# The Hedin–Lundqvist form: correlation energy from a logarithmic potential

## The potential and its energy

**Lecturer:** Take a uniform, spin-unpolarised electron gas at zero temperature on a neutralising background. We use Hartree atomic units, with lengths in bohr and energies in hartree. The density $n$ defines the Wigner–Seitz radius through $n=3/(4\pi r_s^3)$. Let $\varepsilon_c$ be the correlation energy per electron, so that $n\varepsilon_c$ is the correlation energy per volume. The local density approximation assigns to a density $n(\mathbf r)$ the energy $E_c=\int n\,\varepsilon_c(n)\,d^3r$. Its functional derivative is the correlation potential

$$v_c=\frac{d(n\varepsilon_c)}{dn},\tag{1}$$

taken at the local density. In the uniform gas, $v_c$ is the correlation part of the chemical potential. The Hedin–Lundqvist form prescribes this potential, for all $r_s>0$, as

$$v_c=-C\,L(x),\qquad L(x)=\ln\left(1+\frac1x\right),\qquad x=\frac{r_s}{A},\tag{2}$$

with positive constants $C$ and $A$.

**Student:** You have not derived (2) from the many-electron Hamiltonian. What is there to prove?

**Lecturer:** Equation (2) is a premise. The claim is that this premise and one boundary condition fix the energy to be $\varepsilon_c=-C\,F(x)$, with

$$F(x)=(1+x^3)\ln\left(1+\frac1x\right)+\frac x2-x^2-\frac13.\tag{3}$$

**Student:** Every electron sits in the potential $v_c$. Why is the energy per electron not simply $v_c$?

**Lecturer:** An added electron raises the density and so changes the energy of those already present. The product rule in (1) shows both contributions: $v_c=\varepsilon_c+n\,d\varepsilon_c/dn$. To express this in $x$, write $n=n_A/x^3$, where $n_A=3/(4\pi A^3)$ is the density at $r_s=A$. Then $n\,d/dn=-(x/3)\,d/dx$. With $\varepsilon_c=-CF$ and $F$ regarded as unknown, (1) and (2) become

$$DF=L,\qquad D=1-\frac x3\frac{d}{dx}.\tag{4}$$

**Student:** That is a first-order differential equation, so it has a one-parameter family of solutions. Equation (3) has no free constant.

**Lecturer:** The difference $G$ of two solutions obeys $DG=0$. Since $(G/x^3)'=-3\,DG/x^4$, it has the form $G=Kx^3$ with constant $K$. Such a term adds $-CKn_A$ to the energy per volume, whatever the density, and would give a correlation energy to a volume that contains no electrons. We exclude this by the boundary condition

$$n\varepsilon_c\to0\ \text{ as }\ n\to0,\qquad\text{that is,}\qquad \frac{F(x)}{x^3}\to0\ \text{ as }\ x\to\infty.\tag{5}$$

At most one solution of (4) satisfies (5). We shall construct it twice, once by integration and once from a power series.

## First derivation: filling the volume with electrons

**Lecturer:** Start from zero density and add electrons, with the background kept neutralising. By (1), each step $dn'$ costs the correlation energy $v_c(n')\,dn'$ per volume. The potential (2) is continuous and tends to zero with the density, so it can be integrated from $n'=0$. Condition (5) removes the contribution of the lower end, and

$$n\,\varepsilon_c(n)=\int_0^n v_c(n')\,dn'.$$

The energy per electron is therefore the mean of the potential over all densities from zero to $n$.

**Student:** The potential is given as a function of $x$. Can I average it over $x$ instead?

**Lecturer:** You can, if you carry the Jacobian. Put $n'=n_A/y^3$, so that $dn'=-3n_A\,y^{-4}\,dy$. Zero density corresponds to $y=\infty$ and the final density to $y=x$. Reversing the limits absorbs the minus sign, and division by $n=n_A/x^3$ gives

$$F(x)=3x^3\int_x^\infty\frac{L(y)}{y^4}\,dy.\tag{6}$$

The logarithm has a rational derivative,

$$L'(y)=\frac1{1+y}-\frac1y=-\frac1{y(1+y)},$$

so we integrate by parts, with $-y^{-3}$ as the antiderivative of $3y^{-4}$. The boundary term $-L(y)/y^3$ vanishes at infinity and contributes $L(x)/x^3$ at the lower limit. Hence

$$F(x)=L(x)-x^3J(x),\qquad J(x)=\int_x^\infty\frac{dy}{y^4(1+y)}.\tag{7}$$

For the remaining integral use the identity $(1+y)(1-y+y^2-y^3)=1-y^4$. Dividing it by $y^4(1+y)$ and rearranging gives the partial fractions

$$\frac1{y^4(1+y)}=\frac1{y^4}-\frac1{y^3}+\frac1{y^2}-\frac1y+\frac1{1+y}.$$

**Student:** The last two terms each have a divergent integral. You cannot integrate this term by term up to infinity.

**Lecturer:** Then stop at a finite upper limit $Y$. The two terms together give

$$\int_x^Y\left(\frac1{1+y}-\frac1y\right)dy=L(Y)-L(x),$$

and $L(Y)\to0$ as $Y\to\infty$. The pair converges to $-L(x)$. The three inverse powers converge separately, so

$$J(x)=\frac1{3x^3}-\frac1{2x^2}+\frac1x-L(x).\tag{8}$$

Insert (8) into (7):

$$F(x)=L(x)-\frac13+\frac x2-x^2+x^3L(x).$$

This is (3). The $1$ in the factor $1+x^3$ comes from the boundary term, the $x^3$ comes from the pair of simple poles, and the polynomial comes from the three higher inverse powers.

**Student:** The integrand of (6) blows up at $y=0$, and so does the potential. Does that not spoil the result at high density?

**Lecturer:** At any finite density $x$ is positive, and the range of integration does not reach $y=0$. Every step holds for each $x>0$. The behaviour as $x\to0$ is a limit of the finished formula, which we shall take below.

## Second derivation: one power at a time

**Student:** That argument rests on an integration by parts and several signs. Can you get (3) without doing any integral?

**Lecturer:** Go back to (4) and set (6), (7) and (8) aside. The operator $D$ is unchanged by a rescaling of $x$, and powers of $x$ are its eigenfunctions:

$$D\,x^{-k}=\left(1+\frac k3\right)x^{-k}.\tag{9}$$

In words, a term of the energy per electron that varies as $n^{k/3}$ produces the same term in the potential, multiplied by $1+k/3$. If the potential is a sum of powers, we find the energy by dividing each coefficient by its eigenvalue.

For $x>1$ the logarithm has the convergent expansion

$$L(x)=\sum_{k=1}^\infty\frac{(-1)^{k+1}}{k}\,x^{-k}.$$

Suppose that, for large $x$, the unknown function is also a convergent series in $1/x$, namely $F=\sum_{k\ge0}a_kx^{-k}$. A power series may be differentiated term by term inside its region of convergence, and two power series that agree there have the same coefficients. Equations (4) and (9) then give $a_0=0$ and, for $k\ge1$,

$$\left(1+\frac k3\right)a_k=\frac{(-1)^{k+1}}{k}.$$

Therefore

$$F(x)=\sum_{k=1}^\infty\frac{3\,(-1)^{k+1}}{k(k+3)}\,x^{-k}=\frac3{4x}-\frac3{10x^2}+\frac1{6x^3}-\cdots.\tag{10}$$

By the ratio test this series converges for $x>1$, so it does solve (4) there.

**Student:** You never used the boundary condition. Where has the constant $K$ gone?

**Lecturer:** The term $Kx^3$ is the case $k=-3$ of (9), for which the eigenvalue is zero. A series restricted to $k\ge0$ does not contain it. The sum (10) tends to zero at large $x$, so it satisfies (5).

**Student:** An infinite series is still not the closed form, and I see no $x^3$ in it.

**Lecturer:** Split the coefficient:

$$\frac3{k(k+3)}=\frac1k-\frac1{k+3}.$$

Each part gives a series that converges absolutely for $x>1$, so we may sum them separately. The part with $1/k$ is $L(x)$ again. In the other part put $j=k+3$. Shifting the index by an odd number reverses the alternating sign, and it brings out a factor $x^3$:

$$-\sum_{k=1}^\infty\frac{(-1)^{k+1}}{k+3}\,x^{-k}=x^3\sum_{j=4}^\infty\frac{(-1)^{j+1}}{j}\,x^{-j}.$$

The sum on the right is the series of the logarithm with its first three terms missing. Thus

$$F(x)=L(x)+x^3\left[L(x)-\frac1x+\frac1{2x^2}-\frac1{3x^3}\right].$$

Multiplying out the bracket gives $(1+x^3)L(x)-x^2+x/2-1/3$, which is (3). On this route the polynomial arises as the subtraction of those three terms.

**Student:** You have shown it for $x>1$, which means $r_s>A$. For $x<1$ the terms of (10) grow without bound and the series diverges. How can the argument say anything about a denser gas?

**Lecturer:** The series cannot be used there, so we need a further step. Call the closed form $F_0$. It is built from polynomials and from $\ln(1+1/x)$, so it is real-analytic on the whole interval $x>0$. The function $DF_0-L$ is then analytic on that interval too, and we have shown that it vanishes for $x>1$. By the identity theorem for analytic functions on a connected interval, it vanishes for all $x>0$. Thus $F_0$ solves (4) at every density.

**Student:** That gives one solution. The energy might follow the series at low density and then switch to another solution at $x=1$.

**Lecturer:** The energy has to be differentiable for (1) to define a potential. Two differentiable solutions of (4) on $x>0$ differ by $Kx^3$ with a single constant $K$. If they agree for $x>1$, that constant is zero and they agree everywhere. This completes the second derivation.

**Student:** I would still like to see the closed form satisfy (4) at small $x$ without an appeal to analyticity.

**Lecturer:** Differentiate (3), using $1+x^3=(1+x)(1-x+x^2)$ to cancel the factor $1+x$ in the derivative of the logarithm:

$$F'(x)=3x^2L(x)-\frac1x+\frac32-3x.$$

It follows that $xF'/3=x^3L-1/3+x/2-x^2$. This is (3) without the single term $L$, so $F-xF'/3=L$ for every $x>0$.

## Limits and bounds

**Student:** Equation (3) contains $-x^2$. It looks as though the energy diverges when the gas becomes dilute.

**Lecturer:** The second derivation shows the cancellation. At large $x$ the product $x^3L$ begins with $x^2-x/2+1/3$, which removes the whole polynomial. What remains is (10), so

$$\varepsilon_c=-\frac{3CA}{4r_s}+\frac{3CA^2}{10\,r_s^2}+O(r_s^{-3})\qquad(r_s\to\infty).\tag{11}$$

The potential begins with $-CA/r_s$. The factor $3/4$ between them is the inverse of the eigenvalue in (9) for $k=1$.

At high density write $L=-\ln x+\ln(1+x)=-\ln x+x+O(x^2)$. The product $x^3L$ vanishes faster than $x^2$, so (3) becomes $F=-\ln x-1/3+3x/2+O(x^2)$. In terms of $r_s$,

$$\varepsilon_c=C\ln r_s+C\left(\frac13-\ln A\right)-\frac{3C\,r_s}{2A}+O(r_s^2)\qquad(r_s\to0).\tag{12}$$

The leading behaviour is $C\ln r_s$. Thus $C$ sets the high-density logarithm, and the product $CA$ sets the low-density tail.

**Student:** The potential tends to $C\ln x$ with no added constant. Why should the energy have an extra $C/3$?

**Lecturer:** Because $D\ln x=\ln x-1/3$. The energy needs the constant $C/3$ to cancel that term. Energy and potential share the coefficient of the logarithm, and their difference $\varepsilon_c-v_c$ tends to $C/3$.

**Student:** So the ratio $\varepsilon_c/v_c$ tends to $1$ at one end and to $3/4$ at the other. Could it leave that interval in between?

**Lecturer:** Here the first derivation helps. Substituting $y=xu$ in (6) gives

$$F(x)=\int_1^\infty\frac3{u^4}\,L(xu)\,du,$$

and the weight $3/u^4$ integrates to $1$. Since $L$ decreases, $L(xu)<L(x)$ for $u>1$, and therefore $F<L$.

For the lower bound, note that $L(y)=\int_0^1dt/(y+t)$ exceeds $1/(1+y)$. The derivative of $yL(y)$, which is $L(y)-1/(1+y)$, is then positive. Hence $L(xu)>L(x)/u$ for $u>1$, and $\int_1^\infty3u^{-5}\,du=3/4$ gives $F>3L/4$. Together,

$$\frac34<\frac{\varepsilon_c}{v_c}<1\qquad\text{for all }r_s>0.\tag{13}$$

The correlation energy is negative and lies above the potential. The correlation pressure, $P_c=n^2\,d\varepsilon_c/dn=n(v_c-\varepsilon_c)$, is therefore negative and lies between $nv_c/4$ and zero.

## Two parameter sets and two model gases

**Student:** Neither derivation has told us what $C$ and $A$ are.

**Lecturer:** They enter with the premise (2), and we take them as assumed parameters of the model. The Hedin–Lundqvist set (HL) is $C$ = 0.0225 hartree and $A$ = 21. The Gunnarsson–Lundqvist set (GL) for the unpolarised gas is $C$ = 0.0333 hartree and $A$ = 11.4.

**Student:** The coefficient of the logarithm is not free, though. The Gell-Mann–Brueckner law for the unpolarised gas says that $\varepsilon_c=C_0\ln r_s+O(1)$ as $r_s\to0$, with $C_0=(1-\ln2)/\pi^2$. That is 0.0311 hartree, and neither set has this value.

**Lecturer:** Correct: by (12), the form reproduces that leading term if and only if $C=C_0$. The ratio $C/C_0$ is 0.724 for HL and 1.07 for GL. The difference between the model and that law is $(C-C_0)\ln r_s+O(1)$, which is unbounded as $r_s\to0$. Since $\ln r_s$ is negative there, the HL energy ends up above the law and the GL energy below it. The relation between (2) and (3) holds for both sets, because neither derivation used the value of $C$.

**Student:** What energies does the formula give for a definite system?

**Lecturer:** Take first a model doped semiconductor. Its conduction electrons occupy one isotropic, parabolic, spin-degenerate valley with mass $m^*$. They interact through the Coulomb potential divided by a dielectric constant $\kappa$, and the donors are replaced by a uniform background. The kinetic and interaction terms, $-\hbar^2\nabla^2/(2m^*)$ and $e^2/(4\pi\epsilon_0\kappa r)$ in SI units, take their atomic-unit form if lengths and energies are measured in

$$a^*=\kappa\,\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e\kappa^2}\,E_h,$$

where $a_0$ is the bohr and $E_h$ the hartree. All our formulas then carry over, with $r_s$ in units of $a^*$ and $C$ in units of $E^*$. Assume $m^*/m_e$ = 0.1, $\kappa$ = 10 and an electron density of 1.0 × 10¹⁸ cm⁻³. This gives $a^*$ = 5.29 nm, $E^*$ = 27.2 meV and $r_s$ = 1.17.

Take second a model alkali metal: a uniform gas with the free-electron mass, $\kappa=1$ and an assumed $r_s$ = 4.86. Its density is 1.40 × 10²² cm⁻³. For these two models, (2) and (3) give the following values.

| Model | Set | $x$ | $\varepsilon_c$ | $v_c$ | $\varepsilon_c/v_c$ |
|---|---|---|---|---|---|
| Semiconductor | HL | 0.0558 | −1.61 meV | −1.80 meV | 0.895 |
| Semiconductor | GL | 0.103 | −1.89 meV | −2.15 meV | 0.878 |
| Metal | HL | 0.231 | −0.870 eV | −1.02 eV | 0.850 |
| Metal | GL | 0.426 | −0.906 eV | −1.09 eV | 0.827 |

Each ratio in the last column obeys (13). Each $x$ is below $1$, so the second derivation reaches all four entries through its continuation step.

**Student:** Could I not skip the closed form for the metal and use one of the limits?

**Lecturer:** Compare them for the HL set. The closed form gives −0.0320 hartree. The logarithm and the constant of (12) give −0.0254 hartree, which is too small in magnitude. The leading term of (11) gives −0.0729 hartree, which is more than twice too large in magnitude.

The plot below shows the closed form, these two limiting forms and the potential against $r_s$ for the HL set, $C$ = 0.0225 hartree and $A$ = 21. The energy lies above the potential throughout, and it approaches the high-density form towards the left and the low-density form towards the right. The model metal, at $r_s$ = 4.86, falls in the range between them, where neither limit is accurate.

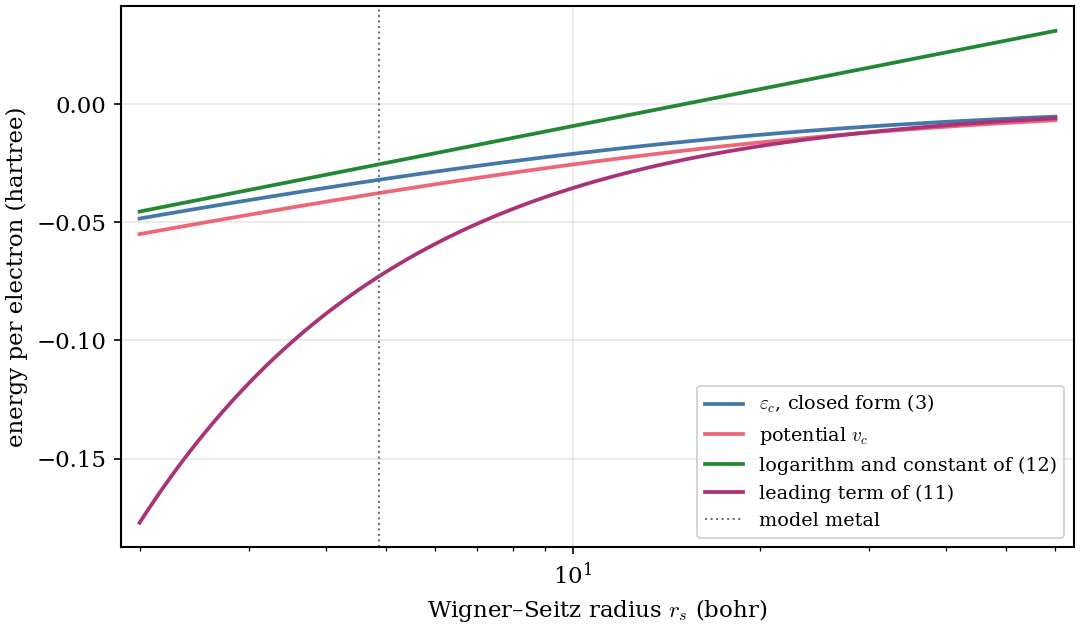

**Student:** The two values of $C$ differ by a factor of 1.48, yet the two energies of the metal differ by a factor of 1.04. The energy is proportional to $C$, so how can that be?

**Lecturer:** The function $F$ decreases with $x$, since by (4) $F'=3(F-L)/x$ and we showed that $F<L$. The smaller $A$ of the GL set raises $x$ and so works against its larger $C$. By (12), the ratio of the GL energy to the HL energy tends to 1.48 at high density. By (11), it tends at low density to the ratio of the products $CA$, which is 0.803. The ratio is continuous, so it passes through $1$. Equating the two closed forms gives a crossing at $r_s$ = 7.29, and at the density of the model metal the two effects partly cancel.

## What each route assumes

**Student:** Both derivations start from the same equation. In what sense are they independent?

**Lecturer:** They share the statement of the problem. That consists of the relation (1), the potential (2) with constant positive $C$ and $A$, and a differentiable energy that depends on the single variable $n$. Beyond that, neither borrows an intermediate result from the other. The first uses no expansion, and the second evaluates no integral.

The first route assumes that the potential is continuous and can be integrated down to zero density, and it imposes (5) directly as the lower limit. It needs no analyticity. The particular form of the logarithm enters when we evaluate (6), where its rational derivative makes the integral elementary.

**Student:** Then the energy of the metal depends on the potential at every lower density, including $r_s$ far beyond the value we care about.

**Lecturer:** Yes, and (6) tells us by how much. The range $y>1$, which is $r_s>A$, contributes $x^3F(1)$ to $F(x)$ when $x<1$, and $F(1)=2\ln2-5/6$. For the model metal with the HL set, this range supplies 0.48 percent of $\varepsilon_c$.

**Student:** But that is the very range in which the series converges. How can the second route recover the whole energy from the part that contributes so little?

**Lecturer:** It does so through stronger premises. It assumes that the potential is a convergent series in $1/x$ at low density, and it seeks the energy in the same form. That choice implies (5) and takes its place. It also assumes that the potential is analytic for all $x>0$, so that the low-density expansion determines it at every density. The logarithm in (2) meets both conditions.

**Student:** Is analyticity really needed, or is it a convenience of your proof?

**Lecturer:** The continuation step fails without it. Add to (2) a continuous correction confined to low densities, with a nonzero constant $b$ and a threshold density $n_0$:

$$\delta v=b\left(1-\frac n{n_0}\right)\ \text{ for }n\le n_0,\qquad \delta v=0\ \text{ for }n>n_0.$$

The first route integrates this over density and divides by $n$:

$$\delta\varepsilon=b\left(1-\frac n{2n_0}\right)\ \text{ for }n\le n_0,\qquad \delta\varepsilon=\frac{b\,n_0}{2n}\ \text{ for }n>n_0.$$

The second route sees at low density a constant and a term proportional to $x^{-3}$. It divides them by the eigenvalues $1$ and $2$ from (9) and obtains the same expression for $n\le n_0$. Continuing that expression past the kink at $n_0$, however, misses the correct result by

$$\frac{b\,n_0}{2n}-b\left(1-\frac n{2n_0}\right)=\frac{b\,(n-n_0)^2}{2n\,n_0}.$$

**Student:** And above $n_0$ the potential has not changed at all, while the energy has changed by a term proportional to $1/n$.

**Lecturer:** That term is the homogeneous solution $Kx^3$. It shows that the potential near one density does not fix the energy at that density. The first route supplies the missing constant by integrating from the empty system. The second supplies it by the form of the series and carries it to higher density by analyticity. For the potential (2), taken at all densities and with the boundary condition (5), the premises of both routes are met, and both give $\varepsilon_c=-CF(r_s/A)$ with the function (3) for every $r_s>0$.